# Mixing parameter for the 5.12 nm sheet

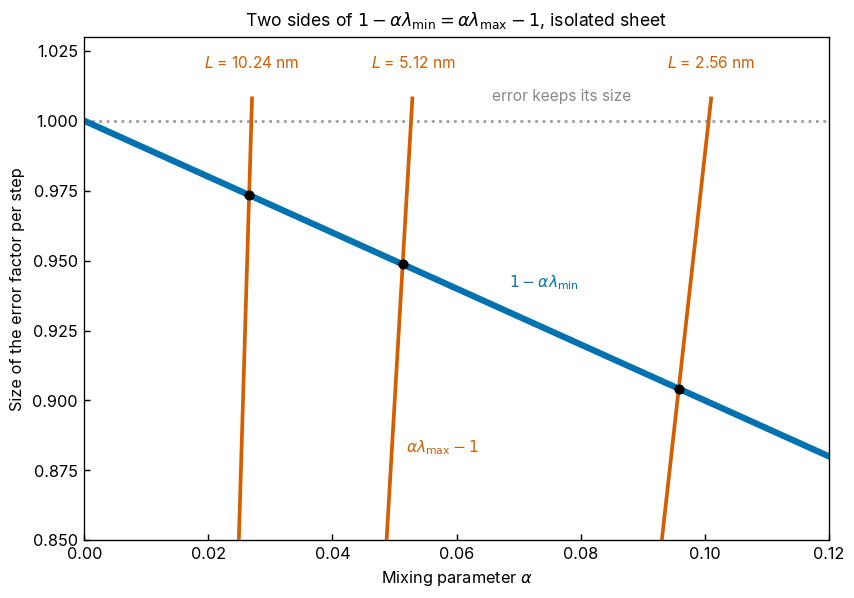

Hi Nomvula,

Use α = 0.045 for the 5.12 nm cell. The 0.09 that worked at 2.56 nm will make this one diverge.

Here α is the fraction of the difference between output and input density that you add to the input at each step. The density error is a sum of components, and each step multiplies a component by 1 − αλ, with its own λ. Two of them set the pace. The blue line is the component with the smallest λ, which is corrected too timidly. The orange line is the one with the largest λ, the longest charge wave that fits in the cell. It is overcorrected, so it changes sign at every step.

The slower of the two decides how long you wait, so at each α only the higher line counts. For your cell, come down the blue line from the left until you meet the middle orange line, then turn up along the orange. That path is a lopsided V, and the black dot is its lowest point. Setting the two sizes equal means finding that point.

Read the α below the dot, then follow the orange line up to the dotted line, where the error stops shrinking. You reach it at α ≈ 0.053, hardly any further right. The fastest setting sits almost at the edge of failure, so I'd stay to its left, where the blue slope is gentle. At 0.045 the factor is 0.955, or about 50 steps for each tenfold reduction of the error. At the dot it would be about 44. That is a cheap safety margin.

The same crossing shows what 0.09 would do. There αλ = 2, so λ ≈ 2/0.053 ≈ 38, and the long wave would be multiplied by 38 × 0.09 − 1 ≈ 2.4 at every step.

The lines are for our isolated model metal with Coulomb repulsion only. If you switch on exchange and correlation, both will shift, so check α again.

Best,
Mateo